## Midband loss of a high-order coupled-ring filter

A coupled-ring filter is a chain of $N$ ring resonators between two bus waveguides. Light enters by the input bus, which couples to ring 1. It leaves either by the through port of the same bus or, after crossing the chain, by the drop port of the output bus, which couples to ring $N$. We derive the drop-port loss at the band centre that results from the intrinsic loss of the rings. The derivation maps the chain onto a low-pass ladder network, shows that a uniform ring loss shifts the frequency variable of that ladder, and expands the transmission in the shift.

### Premises and conventions

1. **Rings.** The system is linear and time-invariant. Each ring carries one travelling-wave mode, and all these modes have the same resonance frequency $f_0=\omega_0/2\pi$, which includes any shift caused by the couplers. There is no backscattering into the counter-propagating modes.
2. **Couplers.** Each ring couples to its nearest neighbours, and the end rings couple to the buses. The couplers are lossless and independent of frequency over the band. All coupling rates, decay rates and detunings are small compared with $f_0$ and with the free spectral range of the rings, so that temporal coupled-mode theory applies.
3. **Loss.** Each ring has the same intrinsic quality factor $Q_i$, defined so that the energy in an isolated ring decays at the rate $\omega_0/Q_i$. Its amplitude then decays at the rate $\gamma=\omega_0/2Q_i$.
4. **Matched design.** With the ring loss set to zero, the filter sends all the input power to the drop port at $f_0$. The full 3 dB width $B$, in hertz, is the distance between the outermost frequencies at which this lossless filter transmits half the power. The couplings keep their design values when the loss is introduced.

Fields vary in time as $e^{i\omega t}$. The amplitude $a_k$ of ring $k$ is normalised so that $|a_k|^2$ is the energy in that ring. The input, through and drop waves $u$, $u_t$ and $u_d$ are normalised so that their squared moduli are powers. The midband loss, in decibels, is

$$
L=-10\log_{10}\left|\frac{u_d}{u}\right|^2_{f=f_0}. \tag{1}
$$

### Coupled-mode equations and power balance

Let $\mu_k>0$ be the coupling rate between rings $k$ and $k+1$, with $\mu_0=\mu_N=0$. Let $\gamma_a$ and $\gamma_b$ be the amplitude decay rates of ring 1 into the input bus and of ring $N$ into the output bus. Under premises 1 to 3 the coupled-mode equations are

$$
\frac{da_k}{dt}=\left(i\omega_0-\gamma-\gamma_a\delta_{k1}-\gamma_b\delta_{kN}\right)a_k-i\mu_{k-1}a_{k-1}-i\mu_k a_{k+1}+\sqrt{2\gamma_a}\,u\,\delta_{k1}, \tag{2}
$$

where $\delta_{jk}$ is the Kronecker symbol. The reference planes in the buses are chosen so that the outgoing waves are

$$
u_t=u-\sqrt{2\gamma_a}\,a_1,\qquad u_d=\sqrt{2\gamma_b}\,a_N. \tag{3}
$$

To obtain the balance of the total stored energy $W=\sum_k|a_k|^2$, multiply Eq. (2) by $a_k^*$, add the complex conjugate and sum over $k$. The term in $i\omega_0$ cancels against its conjugate. Each pair of neighbours contributes $-i\mu_k(a_k^*a_{k+1}+a_{k+1}^*a_k)$, which is imaginary and cancels in the same way. There remains

$$
\frac{dW}{dt}=-2\gamma W-2\gamma_a|a_1|^2-2\gamma_b|a_N|^2+2\sqrt{2\gamma_a}\,\mathrm{Re}\,(u\,a_1^*).
$$

By Eq. (3) the second and fourth terms together equal $|u|^2-|u_t|^2$, and the third equals $-|u_d|^2$. In a steady state, therefore,

$$
|u|^2=|u_t|^2+|u_d|^2+\frac{\omega_0}{Q_i}\,W. \tag{4}
$$

The input power is divided among the two outputs and the intrinsic loss, so the coefficients in Eqs. (2) and (3) describe lossless couplers, as premise 2 requires.

### Ring loss as a shift of frequency

For a drive at the frequency $f=\omega/2\pi$, the derivative $d/dt$ becomes $i\omega$, and the diagonal terms of Eq. (2) all contain the combination $\gamma+i(\omega-\omega_0)$. We measure this combination in units of $\pi B$, the half width of the passband in angular frequency, and define

$$
\Omega=\frac{\omega-\omega_0}{\pi B}=\frac{2(f-f_0)}{B},\qquad
\varepsilon=\frac{\gamma}{\pi B}=\frac{f_0}{BQ_i},\qquad
s=\varepsilon+i\Omega. \tag{5}
$$

The loss parameter $\varepsilon$ is the ratio of the intrinsic linewidth $f_0/Q_i$ of one ring to the width of the filter. Equation (2) now reads

$$
\left(\pi B s+\gamma_a\delta_{k1}+\gamma_b\delta_{kN}\right)a_k+i\mu_{k-1}a_{k-1}+i\mu_k a_{k+1}=\sqrt{2\gamma_a}\,u\,\delta_{k1}. \tag{6}
$$

Detuning and loss enter Eq. (6) through the single complex variable $s$. Every response of the lossy filter is thus the response of the lossless filter continued from $s=i\Omega$ to $s=\varepsilon+i\Omega$. In particular, the midband transmission of the lossy filter is the lossless transfer function evaluated at the real point $s=\varepsilon$.

### The low-pass prototype

The design is fixed by the $N+1$ positive rates $\gamma_a,\mu_1,\dots,\mu_{N-1},\gamma_b$. We exchange them for $N+1$ positive numbers $g_1,\dots,g_{N+1}$ defined by

$$
\gamma_a=\frac{\pi B}{g_1},\qquad
\mu_k=\frac{\pi B}{\sqrt{g_kg_{k+1}}}\quad(1\le k\le N-1),\qquad
\gamma_b=\frac{\pi B}{g_Ng_{N+1}}. \tag{7}
$$

The first relation determines $g_1$, the second determines $g_2,\dots,g_N$ in turn, and the third determines $g_{N+1}$. The exchange is therefore one-to-one and places no restriction on the design. We also introduce dimensionless amplitudes $x_k$ by

$$
a_k=(-i)^{k-1}\sqrt{\frac{g_k}{2\pi B}}\;u\,x_k. \tag{8}
$$

Insert Eqs. (7) and (8) into Eq. (6), and divide row $k$ by $(-i)^{k-1}u\sqrt{\pi B/2g_k}$. The term in $s$ becomes $g_ksx_k$. In the coupling terms the square roots cancel, and the phase factors give $i/(-i)=-1$ for the preceding ring and $i(-i)=1$ for the following ring, so these terms become $-x_{k-1}$ and $+x_{k+1}$. The bus terms become $x_1$ in the first row and $x_N/g_{N+1}$ in the last row, and the drive becomes 2.

The end rows take the same form as the interior rows if we define $x_0=2-x_1$ and $x_{N+1}=x_N/g_{N+1}$. The whole system is then

$$
x_{k-1}=g_k s\,x_k+x_{k+1}\quad(1\le k\le N),\qquad x_0+x_1=2,\qquad x_N=g_{N+1}x_{N+1}. \tag{9}
$$

These are Kirchhoff's laws for a ladder network driven at the complex frequency $s$. Read $x_k$ as a current for odd $k$ and as a voltage for even $k$. An odd row then states that the voltage across a series inductance $g_k$ is $g_ksx_k$, and an even row states that the current into a shunt capacitance $g_k$ is $g_ksx_k$. The first boundary condition describes a source of voltage 2 and unit internal resistance. The second describes a load $g_{N+1}$, which is a resistance for even $N$ and a conductance for odd $N$. This ladder is the **low-pass prototype** of the filter, and $g_1,\dots,g_N$ are its elements.

Substituting Eqs. (7) and (8) into Eq. (3) gives the through amplitude $\rho$ and the drop amplitude $t$, from which we remove a constant phase:

$$
\rho\equiv\frac{u_t}{u}=1-x_1=\frac{x_0-x_1}{2},\qquad
t\equiv i^{\,N-1}\frac{u_d}{u}=\frac{x_N}{\sqrt{g_{N+1}}}. \tag{10}
$$

The coefficients in Eq. (9) are real apart from $s$, so reversing the sign of $\Omega$ conjugates every $x_k$, and $|t|^2$ is even in $\Omega$. The half-power frequencies of premise 4 therefore lie at $f_0\pm B/2$, that is, at $\Omega=\pm1$. In this sense the prototype defined by Eq. (7) is normalised to the 3 dB edge.

### The matching condition

At the centre of the lossless filter $s=0$, and the recurrence reduces to $x_{k-1}=x_{k+1}$. All amplitudes of even index are then equal, and so are all amplitudes of odd index. The sum of any two consecutive amplitudes equals $x_0+x_1=2$. Combining $x_N+x_{N+1}=2$ with the load condition gives $x_N=2g_{N+1}/(1+g_{N+1})$, and hence

$$
t(0)^2=\frac{4g_{N+1}}{(1+g_{N+1})^2}=1-\left(\frac{1-g_{N+1}}{1+g_{N+1}}\right)^2 .
$$

Premise 4 demands that this equal 1. It follows that

$$
g_{N+1}=1,\qquad x_k=1\ \text{ for all } k \text{ at } s=0. \tag{11}
$$

A matched filter thus has a prototype with equal source and load resistances, in which all currents and voltages have the same value at zero frequency.

### Expansion about the band centre

Each step of the recurrence (9) can be written as a matrix product:

$$
\begin{pmatrix}x_{k-1}\\x_k\end{pmatrix}=(J+g_ks\,P)\begin{pmatrix}x_k\\x_{k+1}\end{pmatrix},\qquad
J=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
P=\begin{pmatrix}1&0\\0&0\end{pmatrix}.
$$

Define the column vectors $\mathbf e=(1,1)^{\mathsf T}$ and $\mathbf d=(1,-1)^{\mathsf T}$. With $g_{N+1}=1$, Eqs. (9) and (10) give $x_N=x_{N+1}=t$. Applying the $N$ steps in succession yields

$$
\begin{pmatrix}x_0\\x_1\end{pmatrix}=t\,M\mathbf e,\qquad M=(J+g_1sP)(J+g_2sP)\cdots(J+g_NsP).
$$

Multiplication from the left by $\mathbf e^{\mathsf T}$ gives $x_0+x_1=2$, and multiplication by $\mathbf d^{\mathsf T}$ gives $x_0-x_1=2\rho$. The two responses are therefore determined by two polynomials in $s$:

$$
D(s)\equiv\frac1t=\tfrac12\,\mathbf e^{\mathsf T}M\mathbf e,\qquad
F(s)\equiv\frac{\rho}{t}=\tfrac12\,\mathbf d^{\mathsf T}M\mathbf e. \tag{12}
$$

No entry of $J$ or $P$ is negative, so no coefficient of $D$ is negative. Since $D(0)=1$, we have $D(\varepsilon)\ge1$, and the midband loss (1) is

$$
L=20\log_{10}D(\varepsilon)=\frac{20}{\ln 10}\,\ln D(\varepsilon). \tag{13}
$$

Equation (13) holds to all orders in $\varepsilon$ under premises 1 to 4. To find its linear term, expand the product $M$. A term linear in $s$ arises by taking $g_ksP$ from one factor and $J$ from all the others:

$$
M=J^N+s\sum_{k=1}^N g_k\,J^{k-1}PJ^{N-k}+O(s^2).
$$

The matrix $J$ exchanges the two components of a vector, so $J\mathbf e=\mathbf e$, $\mathbf e^{\mathsf T}J=\mathbf e^{\mathsf T}$ and $\mathbf d^{\mathsf T}J=-\mathbf d^{\mathsf T}$. We also have $\mathbf e^{\mathsf T}\mathbf e=2$, $\mathbf d^{\mathsf T}\mathbf e=0$ and $\mathbf e^{\mathsf T}P\mathbf e=\mathbf d^{\mathsf T}P\mathbf e=1$. Equation (12) becomes

$$
D(s)=1+\tfrac12Gs+O(s^2),\qquad F(s)=\tfrac12As+O(s^2), \tag{14}
$$

where

$$
G=\sum_{k=1}^Ng_k,\qquad A=\sum_{k=1}^N(-1)^{k-1}g_k .
$$

Hence $\ln D(\varepsilon)=\tfrac12G\varepsilon+O(\varepsilon^2)$. Inserting this and the definition of $\varepsilon$ into Eq. (13) gives $L=L_1+O(\varepsilon^2)$, with

$$
\boxed{\,L_1=\frac{10}{\ln10}\,\frac{f_0}{BQ_i}\sum_{k=1}^N g_k\,} \tag{15}
$$

in decibels. The prefactor $10/\ln10$ is 4.34. Equation (15) is the midband loss to first order in $f_0/BQ_i$, for any order $N$ and any passband shape that satisfy premises 1 to 4. For a given prototype it is inversely proportional to both the filter width and the intrinsic quality factor.

The width and the elements in Eq. (15) must refer to the same band edge. If the physical rates are held fixed and $B$ in Eq. (7) is replaced by another reference width $B'$, then each of $g_1,\dots,g_N$ is multiplied by $B'/B$, while $g_{N+1}$ and the ratio $G/B$ are unchanged. Elements normalised to a different edge, such as the edge of an equal-ripple band of width $B'$, must therefore be multiplied by $B/B'$ before they are used with the 3 dB width.

### Stored energy and group delay

By Eqs. (8) and (11), ring $k$ of the lossless filter stores at midband the energy

$$
|a_k|^2=\frac{g_k}{2\pi B}\,|u|^2. \tag{16}
$$

Each prototype element is thus the energy in the corresponding ring per unit input power, in units of $1/2\pi B$. In the lossy filter, ring $k$ dissipates the fraction

$$
\eta_k=\frac{\omega_0}{Q_i}\frac{|a_k|^2}{|u|^2}=\varepsilon\,g_k|x_k|^2 \tag{17}
$$

of the input power. At midband $x_k=1+O(\varepsilon)$, so $\eta_k=\varepsilon g_k$ to first order. By Eq. (14) the through fraction $|\rho|^2$ has no term linear in $\varepsilon$, which is a consequence of the match. The power balance (4) then gives $|t|^2=1-\varepsilon G+O(\varepsilon^2)$, and conversion to decibels reproduces Eq. (15).

The same expansion covers rings with different quality factors $Q_k$. At midband the factor of $M$ belonging to ring $k$ then contains $g_kf_0/BQ_k$ in place of $g_ks$, and the linear term gives

$$
L_1=\frac{10}{\ln10}\,\frac{f_0}{B}\sum_{k=1}^N\frac{g_k}{Q_k}.
$$

The loss of each ring is weighted by its prototype element.

For equal quality factors the sum $G$ also fixes the group delay. By Eq. (14), the phase of $t=1/D(i\Omega)$ in the lossless filter is $-G\Omega/2$ to first order in $\Omega$. With the convention $e^{i\omega t}$ the group delay is minus the derivative of this phase with respect to $\omega$, and its midband value is

$$
\tau=\frac{G}{2\pi B},\qquad\text{so that}\qquad L_1=\frac{10}{\ln10}\,\frac{\omega_0\tau}{Q_i}. \tag{18}
$$

Comparison with Eq. (16) shows that $\tau=W/|u|^2$. The first-order loss is the decay of energy at the intrinsic rate $\omega_0/Q_i$ during one group delay.

Suppose that the intrinsic loss is a uniform propagation loss with power attenuation coefficient $\alpha$, in a ring waveguide of group index $n_g$. Energy circulates at the speed $c/n_g$, where $c$ is the speed of light in vacuum, and decays at the rate $\alpha c/n_g$. Equating this rate to $\omega_0/Q_i$ gives

$$
\alpha=\frac{2\pi n_gf_0}{cQ_i},\qquad L_1=\frac{10}{\ln10}\,\alpha\ell,\qquad \ell=\frac{c\tau}{n_g}. \tag{19}
$$

To first order, the filter attenuates as much as a length $\ell$ of the ring waveguide.

### The second-order term

The power balance determines the next term of the expansion. For the lossless filter Eq. (4) reads $|t|^2+|\rho|^2=1$, and division by $|t|^2$ gives

$$
|D(i\Omega)|^2=1+|F(i\Omega)|^2. \tag{20}
$$

Write $D(s)=1+\tfrac12Gs+d_2s^2+O(s^3)$. The coefficient of $\Omega^2$ on the left of Eq. (20) is $G^2/4-2d_2$, and by Eq. (14) the coefficient on the right is $A^2/4$. Hence $d_2=(G^2-A^2)/8$. In the expansion of $\ln D(\varepsilon)$ the coefficient of $\varepsilon^2$ is $d_2-G^2/8=-A^2/8$, so that

$$
L=\frac{10}{\ln10}\left[G\varepsilon-\tfrac14A^2\varepsilon^2+O(\varepsilon^3)\right]. \tag{21}
$$

All the elements are positive, so $|A|\le G$. The magnitude of the second term is therefore at most the fraction $G\varepsilon/4$ of the first. The second term vanishes when the alternating sum $A$ is zero.

### The maximally flat third-order filter

For $N=3$, start from $x_3=x_4=t$ and apply the recurrence (9) three times:

$$
\begin{aligned}
x_2&=(1+g_3s)\,t,\\
x_1&=(1+g_2s+g_2g_3s^2)\,t,\\
x_0&=\left[1+(g_1+g_3)s+g_1g_2s^2+g_1g_2g_3s^3\right]t.
\end{aligned} \tag{22}
$$

Half the sum and half the difference of the last two lines, divided by $t$, are

$$
\begin{aligned}
D&=1+\tfrac12(g_1+g_2+g_3)s+\tfrac12g_2(g_1+g_3)s^2+\tfrac12g_1g_2g_3s^3,\\
F&=\tfrac12(g_1-g_2+g_3)s+\tfrac12g_2(g_1-g_3)s^2+\tfrac12g_1g_2g_3s^3.
\end{aligned}
$$

By Eq. (20) the lossless transmission is $1/(1+|F|^2)$. The maximally flat, or Butterworth, design is the one in which $F$ has a zero of the highest possible order at $s=0$. Setting the coefficients of $s^2$ and $s$ to zero gives $g_3=g_1$ and $g_2=2g_1$, which leaves $F=g_1^3s^3$. Half power at $\Omega=1$ then requires $g_1=1$. The design is

$$
(g_1,g_2,g_3)=(1,2,1),\qquad D=1+2s+2s^2+s^3,\qquad F=s^3, \tag{23}
$$

with the lossless transmission $1/(1+\Omega^6)$. Here $G=4$ and $A=0$, so the second-order term of Eq. (21) is absent.

For this design the whole remainder can be bounded. Equations (13) and (15) give $L_1-L=(20/\ln10)\,[2\varepsilon-\ln D(\varepsilon)]$. The bracket vanishes at $\varepsilon=0$, and its derivative is

$$
\frac{d}{d\varepsilon}\left[2\varepsilon-\ln D(\varepsilon)\right]=\frac{\varepsilon^2(1+2\varepsilon)}{1+2\varepsilon+2\varepsilon^2+\varepsilon^3}.
$$

For $\varepsilon>0$ this derivative lies between 0 and $\varepsilon^2$, so the bracket lies between 0 and $\varepsilon^3/3$. Division by $2\varepsilon$ gives

$$
0<\frac{L_1-L}{L_1}<\frac{\varepsilon^2}{6}. \tag{24}
$$

The first-order formula thus overestimates the midband loss of this design by a fraction smaller than $\varepsilon^2/6$.

### Numerical illustration

Consider a model silicon nitride filter of third order with the maximally flat design (23), a 3 dB width $B$ of 10 GHz and a centre wavelength in vacuum of 1550 nm, so that $f_0$ is 193.4 THz. We assume an intrinsic quality factor $Q_i$ of 10⁶, a group index $n_g$ of 2 and a ring radius $R$ of 100 µm. The results below belong to this model.

The free spectral range $c/(2\pi Rn_g)$ is 239 GHz. The filter width is less than a twentieth of it, and we take premise 2 as satisfied. By Eq. (7), the bus rates $\gamma_a/2\pi=\gamma_b/2\pi=B/2$ are 5 GHz, and the ring-to-ring rates $\mu_1/2\pi=\mu_2/2\pi=B/(2\sqrt2)$ are 3.54 GHz.

The intrinsic linewidth $f_0/Q_i$ is 193 MHz, so the loss parameter $\varepsilon$ is 0.01934. With $G=4$, Eq. (15) gives

$$
L_1=\frac{40}{\ln10}\,\frac{f_0}{BQ_i},
$$

which is **0.336 dB**. By Eq. (18) the midband group delay is 63.7 ps. By Eq. (19) the same loss is that of 0.954 cm of ring waveguide with an attenuation of 0.352 dB/cm.

The table shows where the power is dissipated at midband. Its last column is Eq. (17), evaluated with the amplitudes (22) at $s=\varepsilon$.

| Ring $k$ | $g_k$ | First-order fraction $\varepsilon g_k$ (%) | Fraction to all orders $\eta_k$ (%) |
|---|---|---|---|
| 1 | 1 | 1.93 | 1.93 |
| 2 | 2 | 3.87 | 3.72 |
| 3 | 1 | 1.93 | 1.79 |

To first order, the middle ring accounts for half of the loss. To all orders, the three rings together dissipate 7.44 % of the input power and the drop port receives 92.56 %. The through port receives the fraction $\varepsilon^6/D(\varepsilon)^2$, which is 4.8 × 10⁻¹¹. The three parts add up to the input power, as Eq. (4) requires.

To six figures, the first-order loss is 0.335995 dB, and the loss to all orders from Eq. (13) is 0.335974 dB. Their relative difference is 6.2 × 10⁻⁵, which lies within the bound (24). The model filter therefore has a midband loss of 0.336 dB.

The plot below shows the loss $L$ to all orders, Eq. (13), and the first-order loss $L_1$, Eq. (15), against $Q_i$ for the design (23), with $B$ held at 10 GHz and $f_0$ at 193.4 THz. For $\varepsilon\ll1$, as in the model filter, the two curves coincide and fall as $1/Q_i$. They separate near $\varepsilon=1$, where $Q_i$ is 1.93 × 10⁴ and $L_1$ is 17.4 dB against 15.6 dB for $L$, and at lower $Q_i$ the first-order formula increasingly overestimates the loss.

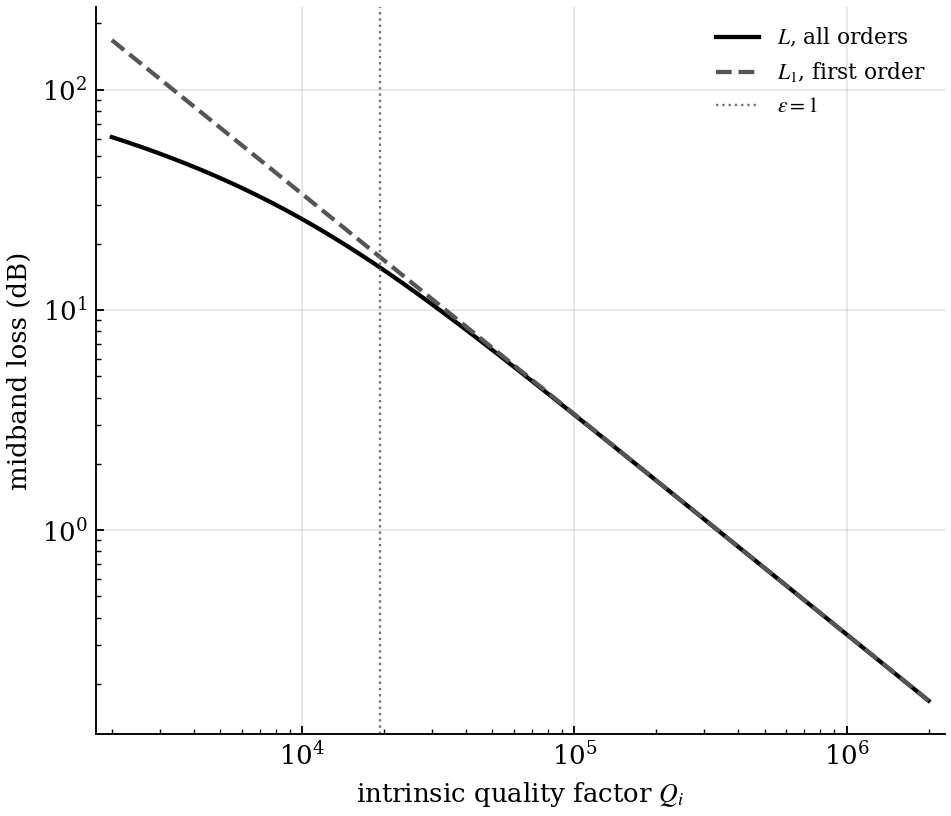

